# How to read a potential split into terms

Density-functional theory puts the many-body part of electron repulsion into a correlation potential, $v_c$. Here it is calculated exactly for a model: two electrons in a harmonic well (frequency ½ in atomic units), not an atom. Fix electron 1 at distance $r$ from the centre and call the resulting state of electron 2 $\Phi$. Each thin curve then answers one question about $\Phi$.

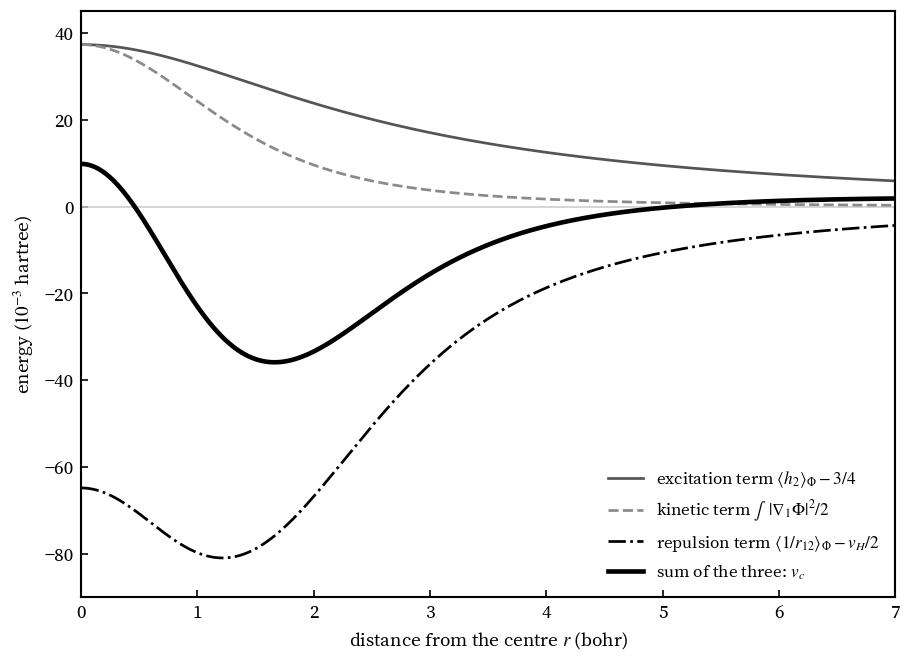

**1. Translate the curves.**

- Dark grey: how far is electron 2 above its ground energy in the well, ¾ hartree? ($h_2$ is its energy operator without the repulsion.)
- Dashed: how strongly does $\Phi$ change as electron 1 moves?
- Dash-dotted: how does the actual repulsion differ from $v_H/2$, the repulsion by one electron's average cloud?

The thick curve is their sum.

**2. Find what one curve leaves open.** The dark grey curve gives an energy, not a shape. Electron 2 could be excited because its cloud *shifts* away from electron 1, or because it *swells* about the centre.

**3. Let a second curve test it.** At the right edge, dark grey reads about 6, or 0.006 hartree. A small shift mixes in the first p state, which costs ½ hartree, so its probability is $0.006/0.5=0.012$. The ground-state cloud has a width of 1 bohr along each axis, so the shift is about $2\sqrt{0.012}\approx0.22$ bohr. That should lower the repulsion by

$$\frac{0.22}{7^2}\approx0.0045\ \text{hartree}.$$

Pure swelling keeps the cloud round. From outside, a round cloud repels just as the average one does, which would put the dash-dotted curve at zero. Read that curve at $r=7$: it picks the winner.

**4. Look for where the answer must change.** Now go to the left edge. With electron 1 at the centre, no direction is preferred, so a shift is impossible. Yet dark grey is at its highest there. The cause of the excitation changes along a curve that shows no kink.

**5. Plan the calculation that separates the two.** Choose $r=2$, where the clouds overlap and the estimate of step 3 no longer holds. The exact wave function is known, and for fixed $\mathbf r_1$ it gives

$$\Phi\propto\left(1+\tfrac12 r_{12}\right)e^{-r_2^2/4},$$

with $r_{12}$ the distance between the electrons. Normalize $\Phi$, split it into s, p, d… parts about the centre, and calculate each part's contribution to $\langle h_2\rangle_\Phi-\tfrac34$. The well is round, so the contributions add up exactly to the dark grey curve.

- **Shift dominates:** the p part supplies most of the height you read at $r=2$.
- **Swelling dominates:** the s part does.
- **Neither:** the height is shared, or d and higher parts reveal a more complex distortion.

Run $r=0$ as a control: everything except the s part must vanish. Then repeat at several distances to locate the handover.